Hydrogen-limited growth: a one-dimer cell for silane and disilane

Claim to be checked. A hydride Si_aH_b brings a silicon atoms and b hydrogen atoms. If hydrogen leaves as desorbing H₂ and by no other path, and the hydrogen sites are nearly full, the steady growth rate is

R → (a/b) k N.

R counts silicon atoms per area and time, N counts hydrogen sites per area, and k is the first-order loss rate of site-bound H atoms. For silane a/b = 1/4, for disilane a/b = 2/6 = 1/3. With the same k and N, the ratio of the two rates tends to 4/3. I want the smallest model in which this can be solved exactly, and I want to know from which side the 4/3 is reached.

1. Conventions and premises

The setting is silane on a model Si(100) surface at 750 K. I use these premises.

(i) A molecule that reacts leaves all its silicon and all its hydrogen on the surface. Nothing returns to the gas except H₂.

(ii) The surface sites come in pairs, called dimers. A dimer is either empty or holds two H atoms. A filled dimer loses its pair as one H₂ at rate k. Each site-bound H atom is therefore lost at rate k, and the H₂ flux is half the H-atom flux.

(iii) N stays fixed while the film grows, and N silicon atoms per area make one layer.

The factor 2 in (ii) needs care. If k′ denotes H₂ molecules released per filled site and time, then k′ = k/2, and the same growth law reads R = (2a/b) k′ N.

2. The general balance

Let r be the number of molecules that react per area and time, and Θ the mean fraction of filled sites. Hydrogen arrives at b r and leaves at k N Θ. In the steady state the two are equal:

b r = k N Θ.

Silicon arrives at R = a r, so

R = (a/b) k N Θ.   (A)

I used no adsorption law here. Any law that respects the premises enters through Θ alone. Since Θ ≤ 1, the value (a/b) k N is an upper bound for each precursor, and it is reached as Θ → 1.

For disilane (index 2) against silane (index 1), (A) gives

R₂/R₁ = (4/3) Θ₂/Θ₁.   (B)

So 4/3 is a limit and no ceiling: the ratio lies above 4/3 whenever disilane keeps the surface fuller than silane does. If both coverages lie between 1 − δ and 1, with δ < 1, then (B) confines the ratio to the interval from (4/3)(1 − δ) to (4/3)/(1 − δ). This is the precise meaning I give to "nearly saturated".

3. The smallest cell

One dimer holds two H atoms, but silane brings four. I let the cell store the rest. When a molecule meets an empty dimer, one H pair goes onto the dimer, and the remaining hydrogen stays with the silicon fragment attached to the cell. The fragment takes no further site. When the dimer loses its H₂, the fragment at once hands over its next pair. The dimer becomes open to the gas when the fragment has no hydrogen left.

The state of the cell is the number j of H pairs it contains, on the dimer and in the fragment together. With m = b/2 pairs per molecule the moves are

0 → m at rate g (a molecule reacts),
j → j − 1 at rate k, for j = 1 … m (one H₂ leaves).

Here g is the reaction rate per empty dimer. Silane has m = 2 and three states; disilane has m = 3 and four states. In every state with j ≥ 1 the dimer is filled, so Θ = 1 − p₀, where p_j is the probability of state j.

4. Silane, solved

The rate equations are

dp₀/dt = −g p₀ + k p₁
dp₁/dt = −k p₁ + k p₂
dp₂/dt = g p₀ − k p₂.

In the steady state the second line gives p₁ = p₂, and the first gives p₁ = (g/k) p₀. Normalisation then yields

p₀ = k/(k + 2g),  p₁ = p₂ = g/(k + 2g),  Θ₁ = 2g/(k + 2g).

Each reaction adds one silicon atom, so the cell grows at g p₀ = gk/(k + 2g). There are N/2 cells per area:

R₁ = (N/2) gk/(k + 2g) = (1/4) k N Θ₁.

This is (A) with a/b = 1/4, for every g. As g/k → ∞, Θ₁ → 1 and R₁ → kN/4.

The same result follows from waiting times. A cycle consists of one wait for a molecule, with mean 1/g, and two successive waits for H₂, with mean 2/k. One silicon atom per cycle gives 1/(1/g + 2/k), which is gk/(k + 2g) again.

5. Disilane, solved

Now p₁ = p₂ = p₃ = (g/k) p₀, hence

p₀ = k/(k + 3g),  Θ₂ = 3g/(k + 3g).

Each reaction adds two silicon atoms:

R₂ = (N/2) · 2gk/(k + 3g) = (1/3) k N Θ₂.

The cycle now has three waits for H₂ and delivers two atoms. In the saturated limit the comparison is two atoms per 3/k against one atom per 2/k, which is 4/3.

For general m the steady state is p₀ = k/(k + mg) and p_j = g/(k + mg) for j ≥ 1, so

Θ = mg/(k + mg),  R = (N/2) a gk/(k + mg) = (a/b) k N Θ,

where the last step uses b = 2m. The cell reproduces (A) at every coverage.

6. From which side is 4/3 reached?

Take first the same g for both gases. Then

R₂/R₁ = 2(k + 2g)/(k + 3g) = 4/3 + 2k/[3(k + 3g)].

The second term is positive. The ratio starts at 2 for g/k → 0, where each reacting molecule simply delivers its silicon, and falls to 4/3 for g/k → ∞.

With different rates g₁ and g₂ the ratio exceeds 4/3 when Θ₂ > Θ₁, that is when 3g₂ > 2g₁. It lies below 4/3 when 3g₂ < 2g₁. In the low-coverage limit it becomes 2g₂/g₁, which stoichiometry does not bound.

The ratio falls towards 4/3 from above for g₂ = 2g₁ and g₂ = g₁, and rises towards it from below for g₂ = g₁/3. Plotted is R₂/R₁ against g₁/k, with g₂/g₁ held fixed along each curve and the same k and N for both gases; the horizontal line marks 4/3.

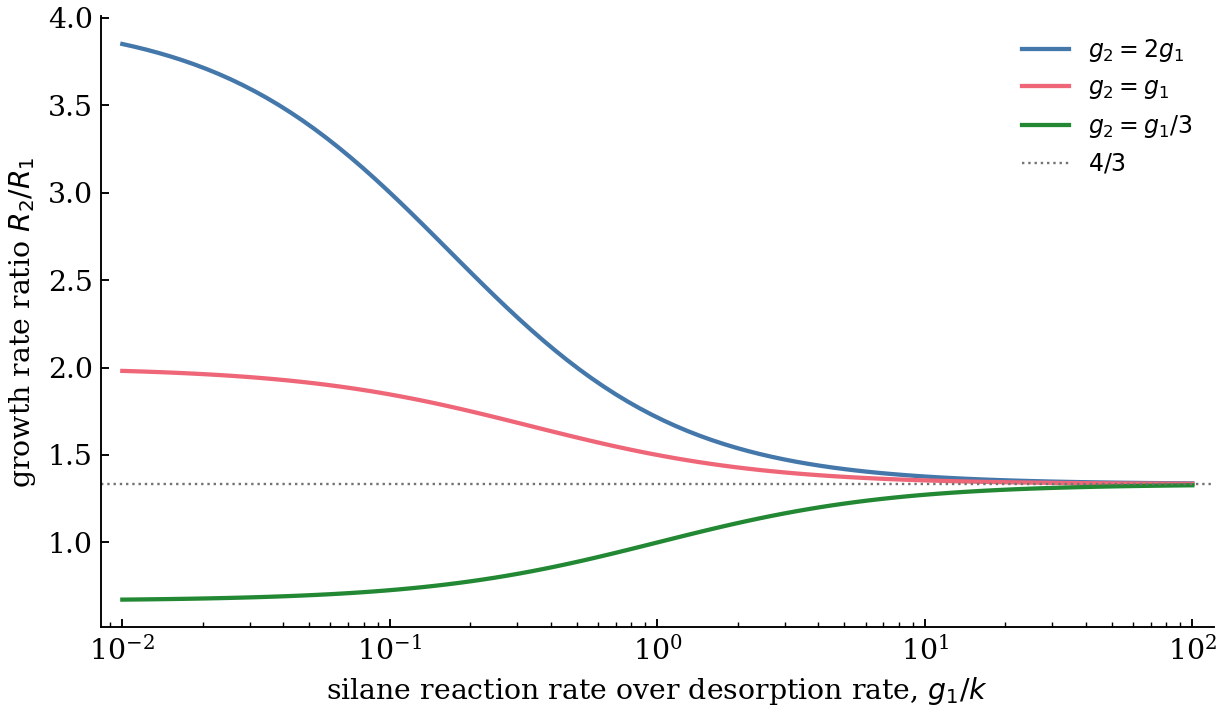

7. Numbers for the model at 750 K

For the desorption rate I write k = ν exp(−E/k_BT), with an assumed prefactor ν = 10¹⁵ s⁻¹ and an assumed barrier E = 2.5 eV. I also assume N = 7 × 10¹⁴ cm⁻² and a layer spacing of 0.14 nm. Then

k = 0.0159 s⁻¹.

The saturated rates are

silane: kN/4 = 2.78 × 10¹² cm⁻² s⁻¹, or 0.00397 layers per second;
disilane: kN/3 = 3.70 × 10¹² cm⁻² s⁻¹, or 0.00529 layers per second.

Over 600 s of steady growth this makes 0.333 nm from silane and 0.445 nm from disilane.

For g I take an ideal gas at the surface temperature. The flux onto the surface is J = p/√(2πMk_BT), with p the pressure and M the molecular mass, 32.1 amu for silane and 62.2 amu for disilane. One dimer occupies the area 2/N. If a molecule that arrives on an empty dimer reacts with probability s, then

g = 2sJ/N.

I assume s = 10⁻⁴ for silane and s = 10⁻³ for disilane. At p = 1 Pa of either pure gas:

silane: g₁ = 0.485 s⁻¹, Θ₁ = 0.9839, R₁ = 2.73 × 10¹² cm⁻² s⁻¹;
disilane: g₂ = 3.49 s⁻¹, Θ₂ = 0.9985, R₂ = 3.70 × 10¹² cm⁻² s⁻¹.

Their ratio is 1.353, against the limit 1.333. Silane falls short of its saturated rate by 1.61 percent and disilane by 0.152 percent. The ratio therefore lies above 4/3, as (B) requires for Θ₂ > Θ₁.

I repeat the calculation at lower pressures with all other inputs unchanged.

p (Pa) | Θ₁ | Θ₂ | R₂/R₁
0.01 | 0.379 | 0.868 | 3.05
0.1 | 0.859 | 0.985 | 1.53
1 | 0.984 | 0.998 | 1.35

The departure from 4/3 grows as the pressure falls, because the silane coverage drops faster in proportion than the disilane coverage. The stoichiometric factor 4/3 is the same in every row; the factor Θ₂/Θ₁ changes.

8. A test for saturation inside the model

From R ∝ gk/(k + mg) I obtain

∂ln R/∂ln g = 1 − Θ,  ∂ln R/∂ln k = Θ.

At fixed temperature g is proportional to p, so the reaction order in pressure equals the empty fraction of the sites. For silane at 1 Pa the order is 0.0161. At 0.01 Pa it is 0.621.

The second derivative formula gives the apparent barrier. If g and ν are held fixed, −d ln R/d(1/k_BT) = ΘE. For silane at 1 Pa this is 2.46 eV, against the input barrier of 2.5 eV. A pressure order near zero and an apparent barrier near E are thus the same statement, Θ near 1, read in two ways.

These two formulas belong to the cell's adsorption law. Equation (A) does not need them.

9. Which hydrogen does N count?

In (A), N Θ counts hydrogen on sites from which it can desorb. The cell also stores hydrogen in the fragment. In the saturated limit the states j = 1 … m are equally likely, so the mean total hydrogen per cell is

(1/m) Σ 2j = m + 1 atoms,

which is 3 for silane and 4 for disilane. Two of these sit on the dimer in each case.

If I divided the H-atom flux, 2k per cell, by the total hydrogen, I would get an apparent loss rate 2k/(m + 1): 2k/3 for silane and k/2 for disilane. That rate depends on the precursor although the desorption step is the same. Multiplied by the total hydrogen it returns the flux 2k, so the growth rate is unchanged. The error arises when the apparent rate is combined with the site density N.

10. Does plenty of gas guarantee saturation?

It does in the cell above. I change the adsorption rule to see whether this follows from the balance itself. Let a cell have b sites, that is m dimers, and let a molecule react when all m dimers are empty, filling them all at once. Each filled dimer loses its pair at rate k, independently of the others.

With n filled dimers the next H₂ takes a mean time 1/(nk). For g → ∞ the cycle time is H_m/k, with H_m = 1 + 1/2 + … + 1/m. The time-averaged number of filled dimers is

[Σ n · 1/(nk)]/(H_m/k) = m/H_m,

so Θ = 1/H_m. For silane H₂ here means the sum 1 + 1/2 = 3/2, and Θ = 2/3. For disilane the sum is 11/6, and Θ = 6/11.

The growth rate is a atoms per cycle on b sites:

R = (a/b) k N/H_m,

which is kN/6 for silane and 2kN/11 for disilane. Equation (A) holds in both cases, but the ratio is 12/11, below 4/3. Unlimited supply is therefore not enough. Near-saturation is a separate premise, and it depends on how many empty sites the reaction needs.

11. Start from a clean surface

The steady rate has to be read from a slope. I return to the one-dimer cell for silane, take g/k → ∞ and start with an empty surface. Each cell takes up one molecule at once and begins in state 2. An empty cell refills immediately, so the cell alternates between states 2 and 1, each move at rate k. This gives

p₁(t) = (1 − e^{−2kt})/2.

A new molecule enters each time state 1 loses its pair. The silicon count per cell is then

1 + ∫₀ᵗ k p₁ du = 1 + kt/2 − (1 − e^{−2kt})/4.

At late times this tends to 3/4 + kt/2. With two sites per cell the layer count is 3/8 + kt/4. The slope is the saturated rate k/4, and the offset of 3/8 layer is the 1/2 layer taken up at once in the first filling, less 1/8 layer because every cell starts in state 2 and p₁ has to rise from 0 to its steady value 1/2.

The relaxation time 1/(2k) is 31.5 s in the model. After 600 s the full expression gives 2.76 layers, while the steady rate alone gives 2.38. Dividing the total layer count by the total time would overstate the steady rate by 15.7 percent.

12. Mixtures and longer chains

For a mixture, let f be the fraction of reacting molecules that are disilane. The mean hydrogen per molecule is 4 + 2f and the mean silicon is 1 + f. The balance gives, at saturation,

R = k N (1 + f)/(4 + 2f).

It runs from kN/4 at f = 0 to kN/3 at f = 1. At f = 1/2 it is 3kN/10, above the arithmetic mean 7kN/24. The cell agrees: with rates g₁ and g₂ from state 0 to states 2 and 3, it grows at k(g₁ + 2g₂)/(k + 2g₁ + 3g₂), and f = g₂/(g₁ + g₂).

For an open-chain hydride b = 2a + 2, so a/b = a/(2a + 2). Relative to silane the saturated rate is

R_a/R₁ = 2a/(a + 1).

This gives 4/3 for a = 2, 3/2 for a = 3, and tends to 2 for long chains. Under premises (i) to (iii), with the same k and N, no member of this series reaches twice the saturated silane rate.

13. Comparison with the general statement

The balance gives R = (a/b) k N Θ. The three-state cell gives (1/4) k N · 2g/(k + 2g) for silane, and the four-state cell gives (1/3) k N · 3g/(k + 3g) for disilane. Both agree with the balance at every g, and both tend to (a/b) k N as g/k → ∞. The ratio (4/3) Θ₂/Θ₁ then tends to 4/3, from above if 3g₂ > 2g₁ and from below if 3g₂ < 2g₁.